\section*{Why does the resistance of a compensated metal keep growing with magnetic field?}

\textbf{Question.} In the Drude model with one kind of carrier I find that the resistivity along the current does not depend on a transverse magnetic field. For a conductor with equal densities of electrons and holes, my notes give instead
\begin{equation}
\rho(B)=\rho(0)\left(1+\mu_e\mu_h B^2\right),
\label{claim}
\end{equation}
with no saturation. How can a second band, which has no magnetoresistance by itself, produce a term that grows without bound? Do the two densities have to be equal? I would like a derivation with all signs, and a number for the setting I have in mind, Bi at 77 K and 0.5 T.

\section*{Answer}

Equation \eqref{claim} follows from the two-band drift equations. The condition of zero transverse \emph{current} stops the sideways motion of a single kind of carrier, but it lets electrons and holes move sideways together. That joint motion costs an extra electric field along the current, and the extra field grows as $B^2$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item There are two kinds of carrier, electrons of charge $-e$ and holes of charge $+e$, with $e>0$. Their densities are $n$ and $p$. Compensation means $n=p=N$.
\item Each kind has a scalar mobility, $\mu_e>0$ or $\mu_h>0$. Densities and mobilities do not depend on position, electric field or magnetic field.
\item The motion is classical and steady. For each kind, the mean Lorentz force balances a friction force $m\mathbf v/\tau$, where $\mathbf v$ is the drift velocity, $m$ the effective mass and $\tau$ the relaxation time. The mobility is $\mu=e\tau/m$.
\item The magnetic field is $\mathbf B=B\hat{\mathbf z}$. The current density $j$ flows along $+x$, and no net current flows along $y$ or $z$. The transverse resistivity is $\rho=E_x/j$ under these conditions.
\item The side faces supply and absorb electron--hole pairs at whatever rate keeps the densities uniform. The derivation will show where this premise is needed.
\end{enumerate}

Let $s=+1$ for holes and $s=-1$ for electrons. The force balance is
\begin{equation}
\frac{m\mathbf v}{\tau}=se\left(\mathbf E+\mathbf v\times\mathbf B\right).
\end{equation}
Multiplication by $\tau/m$ gives
\begin{equation}
\mathbf v=s\mu\left(\mathbf E+\mathbf v\times\mathbf B\right).
\label{drift}
\end{equation}
Since $\mathbf v\times\hat{\mathbf z}=(v_y,-v_x,0)$, the components in the plane are
\begin{equation}
v_x=s\mu(E_x+Bv_y),\qquad v_y=s\mu(E_y-Bv_x).
\label{components}
\end{equation}
Along $z$, equation \eqref{drift} gives $v_z=s\mu E_z$. Both kinds then contribute to $j_z$ with the sign of $E_z$, so $j_z=0$ requires $E_z=0$, and the problem is confined to the plane.

\subsection*{Why one kind of carrier gives nothing}

With one kind of carrier, $j_y$ is proportional to $v_y$, so $j_y=0$ forces $v_y=0$. The first equation in \eqref{components} becomes $v_x=s\mu E_x$, from which $B$ has disappeared. The second gives the Hall field $E_y=Bv_x$, which cancels the magnetic force on every carrier moving at the drift velocity. Hence $\rho$ keeps its zero-field value.

With two kinds of equal density, one Hall field has to serve two drift velocities of opposite sign. It cannot cancel both magnetic forces, and sideways motion remains.

\subsection*{The compensated case}

Write $\mathbf v_h$ and $\mathbf v_e$ for the two drift velocities. For $n=p=N$ the current density is
\begin{equation}
\mathbf j=eN(\mathbf v_h-\mathbf v_e).
\end{equation}
The condition $j_y=0$ therefore says that the two sideways velocities are equal. Call their common value $u$:
\begin{equation}
v_{hy}=v_{ey}=u.
\end{equation}

\textbf{Step 1: motion along the current.} The $x$ equations in \eqref{components} read
\begin{equation}
v_{hx}=\mu_h(E_x+Bu),\qquad v_{ex}=-\mu_e(E_x+Bu).
\label{xeq}
\end{equation}
Subtracting the second from the first and multiplying by $eN$ gives
\begin{equation}
j=eN(\mu_e+\mu_h)(E_x+Bu).
\label{jx}
\end{equation}
At $B=0$ this is Ohm's law with
\begin{equation}
\rho(0)=\frac{1}{eN(\mu_e+\mu_h)}.
\label{rhozero}
\end{equation}
Solving \eqref{jx} for the electric field at any $B$ gives
\begin{equation}
E_x=\rho(0)\,j-Bu.
\label{ex}
\end{equation}
All magnetoresistance is thus contained in the product $Bu$.

\textbf{Step 2: motion across the current.} Divide the two $y$ equations in \eqref{components} by their mobilities:
\begin{equation}
\frac{u}{\mu_h}=E_y-Bv_{hx},\qquad
\frac{u}{\mu_e}=-E_y+Bv_{ex}.
\label{yeq}
\end{equation}
The Hall field acts on the two kinds with opposite signs, so it drops out of the sum:
\begin{equation}
u\left(\frac1{\mu_h}+\frac1{\mu_e}\right)
=-B(v_{hx}-v_{ex})=-\frac{Bj}{eN}.
\end{equation}
The bracket equals $(\mu_e+\mu_h)/(\mu_e\mu_h)$. Therefore
\begin{equation}
u=-\frac{\mu_e\mu_h}{\mu_e+\mu_h}\,\frac{Bj}{eN}
=-\rho(0)\,\mu_e\mu_h B\,j.
\label{u}
\end{equation}
For $B>0$ and $j>0$ both kinds drift towards $-y$. This is the direction of $\mathbf j\times\mathbf B$, the magnetic force on the current.

\textbf{Step 3: combine.} Putting \eqref{u} into \eqref{ex} gives
\begin{equation}
E_x=\rho(0)\,j+\rho(0)\,\mu_e\mu_hB^2j,
\end{equation}
and division by $j$ yields
\begin{equation}
\boxed{\rho(B)=\rho(0)\left(1+\mu_e\mu_hB^2\right).}
\label{result}
\end{equation}
No expansion in $B$ was made, so the formula holds at every field for which the premises hold. It does not saturate: for any bound $K>0$, the relative increase $\rho(B)/\rho(0)-1$ exceeds $K$ once $|B|>\sqrt{K/(\mu_e\mu_h)}$.

The role of the side faces is now visible. Electrons and holes arrive at one face with a flux $N|u|$ each and leave the opposite face with the same flux. Pairs must recombine at the first face and be generated at the second at this rate. If the faces blocked the pair flow so that $u=0$ throughout, while the densities stayed uniform along $x$, equation \eqref{ex} would return $E_x=\rho(0)j$ at a point of density $N$. The $B^2$ term there would vanish.

\subsection*{Where the extra heat goes}

An energy balance confirms the result and identifies the dissipation. Write \eqref{drift} as $\mathbf v/\mu=s(\mathbf E+\mathbf v\times\mathbf B)$ and take the scalar product with $e\mathbf v$. The magnetic term vanishes, because $\mathbf v\cdot(\mathbf v\times\mathbf B)=0$. What remains is
\begin{equation}
se\,\mathbf E\cdot\mathbf v=\frac{e v^2}{\mu}.
\end{equation}
Summing over both kinds, and using $j_y=0$ on the left, gives the power per volume:
\begin{equation}
E_xj=eN\left(\frac{v_{hx}^2}{\mu_h}+\frac{v_{ex}^2}{\mu_e}\right)
+eNu^2\left(\frac1{\mu_h}+\frac1{\mu_e}\right).
\label{heat}
\end{equation}
By \eqref{jx}, the common factor in \eqref{xeq} is $E_x+Bu=\rho(0)j$. The first term in \eqref{heat} is therefore
\begin{equation}
eN(\mu_h+\mu_e)\rho(0)^2j^2=\rho(0)j^2.
\end{equation}
With \eqref{u}, the second term is
\begin{equation}
eN\,\rho(0)^2\mu_e^2\mu_h^2B^2j^2\,\frac{\mu_e+\mu_h}{\mu_e\mu_h}
=\rho(0)\,\mu_e\mu_hB^2j^2.
\end{equation}
The sum reproduces \eqref{result}. The magnetoresistance is the friction of the sideways pair flow, which carries no net charge.

The strong-field limit has the same content. Equations \eqref{u} and \eqref{result} give
\begin{equation}
\frac{u}{E_x}=-\frac{\mu_e\mu_hB}{1+\mu_e\mu_hB^2}.
\end{equation}
As $B\to\infty$, $Bu/E_x$ tends to $-1$. Both kinds approach the velocity $-E_x/B$ along $y$, at which the electric and magnetic forces along $x$ cancel. The force left to drive the current is $e(E_x+Bu)=eE_x/(1+\mu_e\mu_hB^2)$, so a fixed current needs an ever larger $E_x$.

\subsection*{Hall field and the choice of boundary condition}

The Hall field follows from the first equation in \eqref{yeq}, with $v_{hx}=\mu_h\rho(0)j$ and $u$ from \eqref{u}:
\begin{equation}
E_y=\frac{u}{\mu_h}+Bv_{hx}
=\rho(0)(\mu_h-\mu_e)B\,j.
\label{hall}
\end{equation}
It vanishes for equal mobilities, whereas the magnetoresistance does not.

The premise $j_y=0$ matters for the value of the resistivity. Suppose instead that $E_y=0$ is imposed and a transverse current is allowed. Equations \eqref{components} then give $v_y=-s\mu Bv_x$, and so $v_x=s\mu E_x/(1+\mu^2B^2)$. The current along $x$ is
\begin{equation}
j_x=eN\left(\frac{\mu_e}{1+\mu_e^2B^2}+\frac{\mu_h}{1+\mu_h^2B^2}\right)E_x .
\end{equation}
Over the common denominator, the numerator is $\mu_e+\mu_h+\mu_e\mu_hB^2(\mu_h+\mu_e)$. Hence
\begin{equation}
\frac{E_x}{j_x}=\rho(0)\,
\frac{(1+\mu_e^2B^2)(1+\mu_h^2B^2)}{1+\mu_e\mu_hB^2}.
\label{short}
\end{equation}
The product in the numerator equals $(1+\mu_e\mu_hB^2)^2+(\mu_h-\mu_e)^2B^2$. The ratio \eqref{short} is therefore larger than $\rho(B)$ whenever $B\neq0$ and $\mu_e\neq\mu_h$. Taking the reciprocal of the diagonal conductivity is not the same as measuring $\rho$ with $j_y=0$.

\subsection*{Do the densities have to be equal?}

For the absence of saturation, yes. To see this, let $n$ and $p$ be positive and unequal, and combine the plane components into complex numbers: $V=v_x+iv_y$, $\mathcal E=E_x+iE_y$ and $J=j_x+ij_y$. Adding $i$ times the second equation in \eqref{components} to the first gives
\begin{equation}
V=s\mu(\mathcal E-iBV)
\quad\Longrightarrow\quad
V=\frac{s\mu\,\mathcal E}{1+is\mu B}.
\end{equation}
Multiplying by charge and density, with $s^2=1$, and adding both kinds gives
\begin{equation}
J=e\left(\frac{p\mu_h}{1+i\mu_hB}+\frac{n\mu_e}{1-i\mu_eB}\right)\mathcal E .
\end{equation}
Let $S=n\mu_e+p\mu_h$. Over a common denominator this becomes
\begin{equation}
\frac{\mathcal E}{J}=
\frac{1+\mu_e\mu_hB^2+i(\mu_h-\mu_e)B}
{e\left[S+i\mu_e\mu_h(n-p)B\right]}.
\label{complex}
\end{equation}
For $j_y=0$, $J$ is real and $\rho$ is the real part of \eqref{complex}. Multiply numerator and denominator by the conjugate of the bracket. The real part of the new numerator is
\begin{equation}
S+\mu_e\mu_hB^2\left[S+(\mu_h-\mu_e)(n-p)\right],
\end{equation}
and the square bracket simplifies to $n\mu_h+p\mu_e$. Therefore
\begin{equation}
\rho(B)=\frac{S+\mu_e\mu_h(n\mu_h+p\mu_e)B^2}
{e\left[S^2+\mu_e^2\mu_h^2(n-p)^2B^2\right]}.
\label{general}
\end{equation}
For $n=p=N$ the $B^2$ term in the denominator vanishes and \eqref{result} returns. For $n\neq p$, numerator and denominator both grow as $B^2$, and the resistivity tends to a finite value. Since $\rho(0)=1/(eS)$,
\begin{equation}
\lim_{B\to\infty}\frac{\rho(B)}{\rho(0)}
=\frac{S}{(n-p)^2}\left(\frac{n}{\mu_e}+\frac{p}{\mu_h}\right).
\label{sat}
\end{equation}
The field at which the two terms in the denominator of \eqref{general} are equal is
\begin{equation}
B_s=\frac{S}{\mu_e\mu_h|n-p|}.
\label{bs}
\end{equation}
As $n-p\to0$, both $B_s$ and the limit \eqref{sat} diverge. Saturation moves out to infinite field as compensation is approached.

\subsection*{Numerical illustration}

No measured values for Bi enter here. I take a model conductor that obeys the premises, at the temperature and field of your setting, 77 K and 0.5 T. Temperature enters through the parameters, all of which are assumed: $N=0.0005\ \mathrm{nm^{-3}}$, $\mu_e=10\ \mathrm{m^2/(V\,s)}$ and $\mu_h=4\ \mathrm{m^2/(V\,s)}$. The results belong to this model, not to the material.

Equation \eqref{rhozero} gives $\rho(0)=0.892\ \mu\Omega\,\mathrm{m}$. The field term is $\mu_e\mu_hB^2=10$, so that
\begin{equation}
\frac{\rho(B)}{\rho(0)}=11,\qquad
\rho(B)=9.81\ \mu\Omega\,\mathrm{m}.
\end{equation}

For a chosen current density of 100 A/cm$^2$, the field along the current is $E_x=9.81$ V/m. By \eqref{u} the pairs drift sideways with $u=-17.8$ m/s, while the holes move along the current at 3.57 m/s. The pair flow accounts for a fraction 0.909 of the heat.

To see the effect of imperfect compensation, keep $n=N$ and both mobilities, and assume $p/n=0.9$. At the same field \eqref{general} gives $\rho(B)/\rho(0)=10.3$, less than in the compensated model. Equation \eqref{bs} gives $B_s=3.40$ T, and \eqref{sat} puts the saturation value at 442 times $\rho(0)$. With $p=n$ the same model has no such ceiling.

Exact compensation and $p/n=0.9$ are compared in the figure, which shows $\rho(B)/\rho(0)$ against $B$ on logarithmic axes, with $\mu_e=10\ \mathrm{m^2/(V\,s)}$ and $\mu_h=4\ \mathrm{m^2/(V\,s)}$ held fixed. The two curves nearly coincide well below $B_s$. Beyond it the curve for unequal densities levels off towards its saturation value, while the compensated one keeps rising as $B^2$.

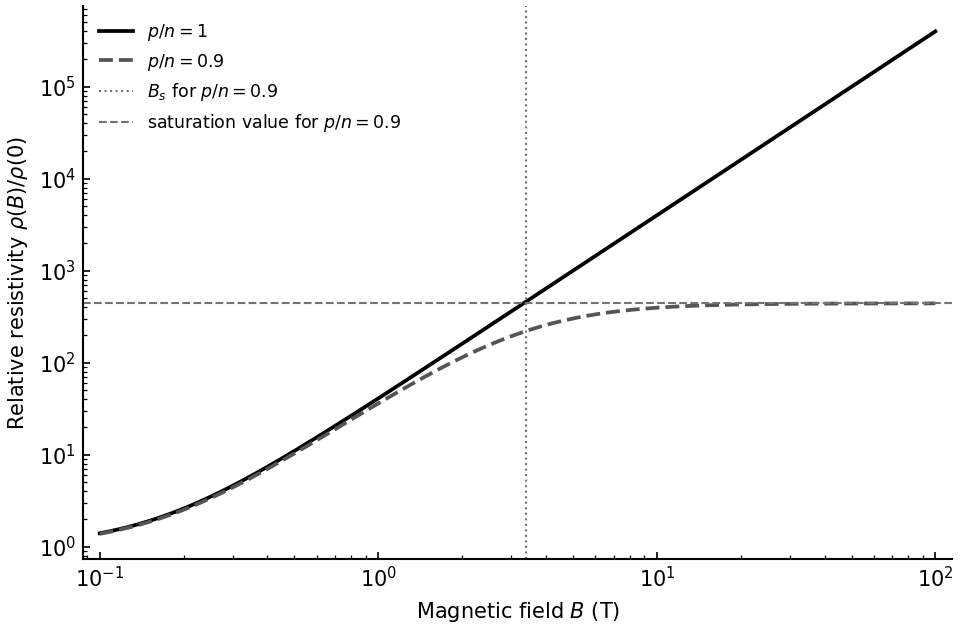

